# Step contrast energies in low-energy electron microscopy

Two identical terraces, separated by a step of height $d$ and hit by electrons at normal incidence, send specular waves of opposite sign back into the vacuum when the kinetic energy in vacuum is

$$E_n=\frac{h^2\left(n+\tfrac12\right)^2}{8md^2},\qquad n=0,1,2,\dots$$

Here $m$ is the electron mass and $h$ the Planck constant. At these energies the step appears as a line of zero intensity in the specular (bright-field) image. The inner potential of the solid does not enter. This page derives the formula, the intensity across the step, and a way to obtain $d$ when the energy scale has an unknown offset.

## Premises and conventions

1. The electrons are non-relativistic and monochromatic. The $z$ axis points out of the solid, and the potential in the vacuum above both terraces is constant and set to zero. The kinetic energy in vacuum is therefore $E=\hbar^2k^2/2m$ with $k>0$.
2. The incident wave is a plane wave $e^{-ikz}$, coherent across the step. The time factor is $e^{-iEt/\hbar}$, so $e^{+ikz}$ travels away from the surface.
3. The terraces are identical: a translation $\mathbf T=(\mathbf t,d)$, with lateral part $\mathbf t$ and vertical part $d$, carries the lower terrace and the crystal beneath it into the upper one.
4. Each terrace reflects like an unbounded surface of its own height. Extra scattering from the step edge is left out.
5. The contrast aperture is centred on the specular beam and blocks all other diffracted beams. The specular amplitude $r$ of a single terrace is non-zero.

The potential inside the solid may be complex, which describes the loss of electrons from the elastic channel. The derivation does not need its form.

## Phase of the raised terrace

Let $V(\mathbf r)$ be the potential of the lower terrace, extended without bound. Above the surface the solution of the Schrödinger equation is

$$\psi(\mathbf r)=e^{-ikz}+r\,e^{ikz}+\sum_{\mathbf G\neq0}b_{\mathbf G}\,e^{i\mathbf G\cdot\mathbf x+i\kappa_{\mathbf G}z},$$

where $\mathbf x$ is the lateral position and $\mathbf G$ runs over the surface reciprocal lattice vectors. The terms in the sum are the non-specular beams, which propagate or decay away from the surface. The complex number $r$ contains everything the solid does to the specular beam: multiple scattering, absorption and the inner potential.

The upper terrace has the potential $V(\mathbf r-\mathbf T)$. The kinetic-energy operator does not change under a translation, so $\psi(\mathbf r-\mathbf T)$ solves the Schrödinger equation for the upper terrace at the same energy. Its incident and specular parts are

$$e^{ikd}\,e^{-ikz}+r\,e^{-ikd}\,e^{ikz}.$$

This solution has an incident amplitude $e^{ikd}$, whereas the incident wave of premise 2 has amplitude 1. Multiplying the whole solution by $e^{-ikd}$ restores the common incident wave and gives

$$e^{-ikz}+r\,e^{-2ikd}\,e^{ikz}.$$

Hence

$$\boxed{\,r_{\text{upper}}=r\,e^{-i\varphi},\qquad \varphi=2kd\,}$$

The lateral shift $\mathbf t$ has dropped out, because neither the incident nor the specular wave depends on $\mathbf x$ at normal incidence.

## Why the inner potential cancels

A small model makes the cancellation explicit. Let the solid be a region of constant potential $-V_0$ below a flat surface at height $z_s$. Inside, the wave number $q$ obeys $\hbar^2q^2/2m=E+V_0$. The wave is

$$\psi=\begin{cases}e^{-ikz}+\rho\,e^{ikz}, & z>z_s\\ \tau\,e^{-iqz}, & z<z_s\end{cases}$$

Continuity of $\psi$ and of $d\psi/dz$ at $z_s$ requires

$$e^{-ikz_s}+\rho\,e^{ikz_s}=\tau\,e^{-iqz_s},$$

$$k\left(e^{-ikz_s}-\rho\,e^{ikz_s}\right)=q\,\tau\,e^{-iqz_s}.$$

Inserting the first equation into the second and dividing by $e^{-ikz_s}$ gives

$$k\left(1-\rho\,e^{2ikz_s}\right)=q\left(1+\rho\,e^{2ikz_s}\right),$$

and therefore

$$\rho=\frac{k-q}{k+q}\,e^{-2ikz_s}.$$

The inner potential sits in the first factor, through $q$. The height sits in the second factor, which contains the vacuum wave number. Dividing the amplitude for $z_s=d$ by the amplitude for $z_s=0$ removes the first factor and leaves $e^{-2ikd}$, in agreement with the general result.

The same point can be read from the path. An electron reflected by the upper terrace travels a distance $d$ less in vacuum on the way down and $d$ less on the way up. What happens inside the solid is the same relative to each terrace's own surface. It adds the same phase, $\arg r$, to both waves.

The phase $2qd$ belongs to another comparison. It is the propagation phase between waves scattered once by two planes a distance $d$ apart beneath the *same* surface, since there the additional path $2d$ lies inside the solid. Replacing $k$ by $q$ in the step phase would confuse these two cases.

## Intensity across the step

Place the step at $x=0$, with the lower terrace at $x<0$ and the upper one at $x>0$. On a common reference plane in the vacuum, and apart from a common phase factor, premise 4 gives the specular wave

$$A(x)=\begin{cases}r, & x<0\\ r\,e^{-i\varphi}, & x>0\end{cases}$$

Let the instrument be linear and shift-invariant, with an amplitude spread function $g(u)$ that is even and normalised to $\int_{-\infty}^{\infty}g\,du=1$. Positions are measured on the object scale. The image amplitude is the convolution

$$B(x)=\int_{-\infty}^{\infty}g(x-x')\,A(x')\,dx'.$$

Substitute $u=x-x'$. The lower terrace, $x'<0$, corresponds to $u>x$; the upper one corresponds to $u<x$. Define

$$s(x)=2\int_0^x g(u)\,du .$$

Because $g$ is even and normalised, each half-axis contributes $1/2$. The weights of the two terraces are therefore

$$\int_x^\infty g\,du=\frac{1-s}{2},\qquad \int_{-\infty}^x g\,du=\frac{1+s}{2}.$$

Taking out the mean phase,

$$B=r\,e^{-i\varphi/2}\left[\frac{1-s}{2}\,e^{i\varphi/2}+\frac{1+s}{2}\,e^{-i\varphi/2}\right]
=r\,e^{-i\varphi/2}\left[\cos\frac{\varphi}{2}-i\,s\,\sin\frac{\varphi}{2}\right].$$

For a real spread function $s$ is real, and the intensity is

$$\frac{I(x)}{|r|^2}=\cos^2\frac{\varphi}{2}+s(x)^2\,\sin^2\frac{\varphi}{2}.$$

Far from the step $s\to\pm1$, so both terraces have the same intensity $|r|^2$. At the step $s(0)=0$, and

$$\boxed{\,\frac{I(0)}{|r|^2}=\cos^2\frac{\varphi}{2}=\cos^2(kd)\,}$$

The value at $x=0$ also holds for a complex even $g$, which describes a defocused round lens, because $s(0)=0$ follows from the definition of $s$ alone.

### The same interference in the diffracted beam

Consider a two-level surface with a fraction $\theta$ of its area on the upper level, illuminated coherently. The specular amplitude is the area average $r(1-\theta+\theta e^{-i\varphi})$. Its squared modulus is

$$\frac{I_{00}}{|r|^2}=(1-\theta)^2+\theta^2+2\theta(1-\theta)\cos\varphi
=1-4\theta(1-\theta)\sin^2\frac{\varphi}{2}.$$

When the terrace waves have opposite sign, this becomes $(1-2\theta)^2$. The beam then vanishes at $\theta=1/2$, where the two levels have equal area. In the image, the point $x=0$ plays this role because the spread function weights both terraces equally there.

## The contrast energies

The intensity at the step is zero when $\cos(kd)=0$. Since $k$ and $d$ are positive, this means

$$kd=\pi\left(n+\tfrac12\right),\qquad n=0,1,2,\dots$$

Equivalently, the path difference $2d$ equals $n+\tfrac12$ vacuum wavelengths. Inserting $k$ into the kinetic energy and using $\hbar=h/2\pi$,

$$E_n=\frac{\hbar^2}{2m}\,\frac{\pi^2\left(n+\frac12\right)^2}{d^2}
=\frac{h^2\left(n+\frac12\right)^2}{8md^2}.$$

With the abbreviation

$$\varepsilon=\frac{h^2}{8md^2},$$

this reads $E_n=\varepsilon\,(n+\tfrac12)^2$.

The step contrast disappears when $\sin(kd)=0$, that is, at $E=\varepsilon j^2$ with $j=1,2,\dots$ There the bracket in $B$ reduces to $\pm1$ at every $x$, and the intensity equals $|r|^2$ right across the step.

## Step height from an offset energy scale

Suppose the instrument displays $W=E+W_0$ with an unknown constant $W_0$. A difference between the work functions of source and sample produces such an offset. Record the displayed energies $W_n$, $W_{n+1}$ and $W_{n+2}$ of three successive zeros of $I(0)/|r|^2$. Their first difference is

$$W_{n+1}-W_n=\varepsilon\left[\left(n+\tfrac32\right)^2-\left(n+\tfrac12\right)^2\right]=2\varepsilon(n+1),$$

and likewise $W_{n+2}-W_{n+1}=2\varepsilon(n+2)$. Subtracting the two gives the second difference

$$\Delta_2=W_{n+2}-2W_{n+1}+W_n=2\varepsilon=\frac{h^2}{4md^2}.$$

Both $W_0$ and $n$ have dropped out, so

$$d=\frac{h}{2\sqrt{m\,\Delta_2}}.$$

The order of the first zero follows from $n+1=(W_{n+1}-W_n)/\Delta_2$. The offset is then $W_0=W_n-\tfrac12\Delta_2\,(n+\tfrac12)^2$.

## Illustration: double step on Si(001)

In the diamond lattice with cubic lattice constant $a$, the vector $\tfrac a2[011]$ is a lattice translation. Its component along $[001]$ is $a/2$, the height of a double step. Let both terraces carry the same reconstruction in the same orientation. The surfaces are then related by this translation, combined if necessary with a lateral shift of the reconstruction. Lateral shifts do not change the specular phase at normal incidence, so premise 3 is met.

For $d=$ 0.272 nm the energy unit is $\varepsilon=$ 5.08 eV. The table lists the first four contrast energies.

| $n$ | Step phase $\varphi$ | Vacuum wavelength $2d/(n+\frac12)$ (nm) | $E_n$ (eV) |
|---|---|---|---|
| 0 | $\pi$ | 1.09 | 1.27 |
| 1 | $3\pi$ | 0.363 | 11.4 |
| 2 | $5\pi$ | 0.218 | 31.8 |
| 3 | $7\pi$ | 0.155 | 62.3 |

Between these energies the contrast disappears at 5.08 eV, 20.3 eV and 45.7 eV, for $j=1,2,3$.

At a chosen energy of 14 eV, the phase is $\varphi=2d\sqrt{2mE}/\hbar=$ 10.4 rad. The intensity at the step is then $\cos^2(\varphi/2)=$ 0.231 of the terrace intensity. Lowering the energy to $E_1=$ 11.4 eV brings the phase to $3\pi$ and the intensity at the step to zero.

The intensity $I(x)/|r|^2$ is plotted against position across this double step, with $d=$ 0.272 nm and, as an example, a Gaussian spread function $g(x)=e^{-x^2/w^2}/(w\sqrt\pi)$ of fixed width $w$, for which $s(x)=\operatorname{erf}(x/w)$. At $E_1$ the dark line reaches zero at the step, and at 14 eV it is shallower. At $4\varepsilon=$ 20.3 eV the line is absent and the intensity is uniform.

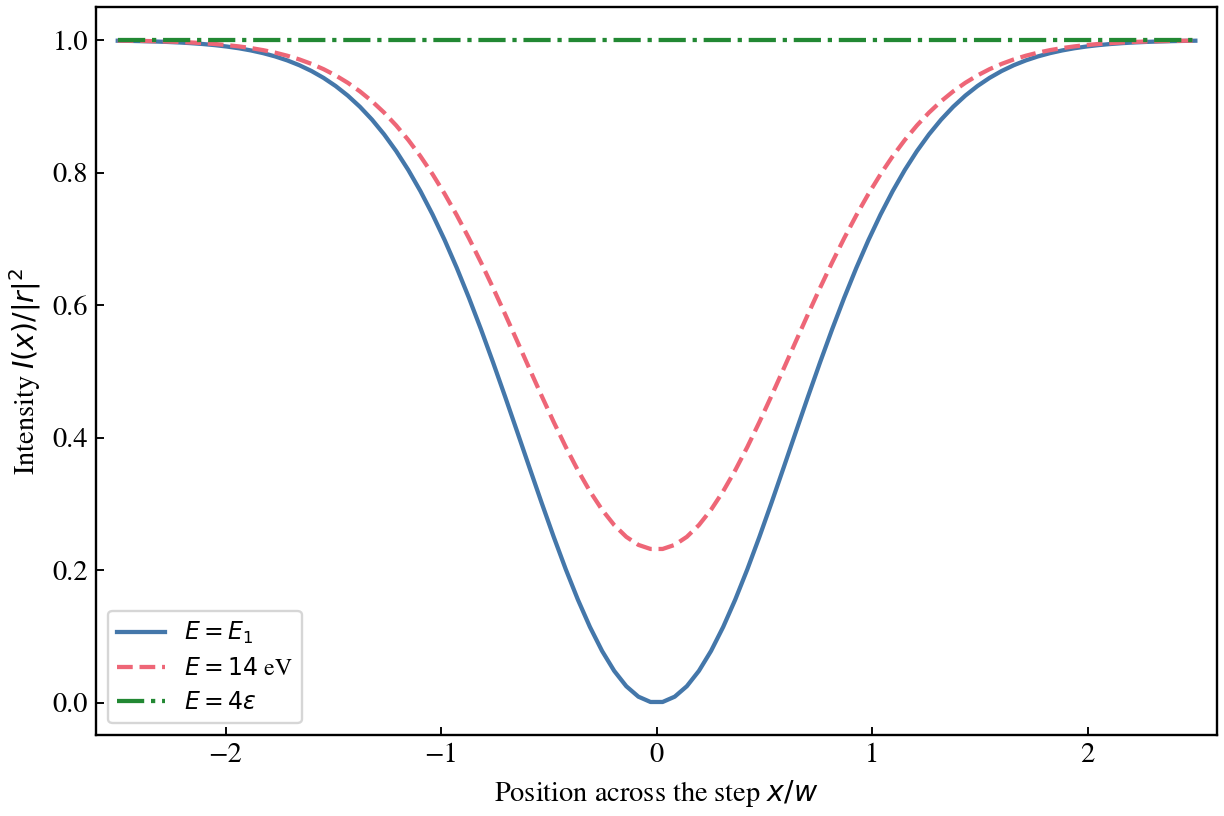

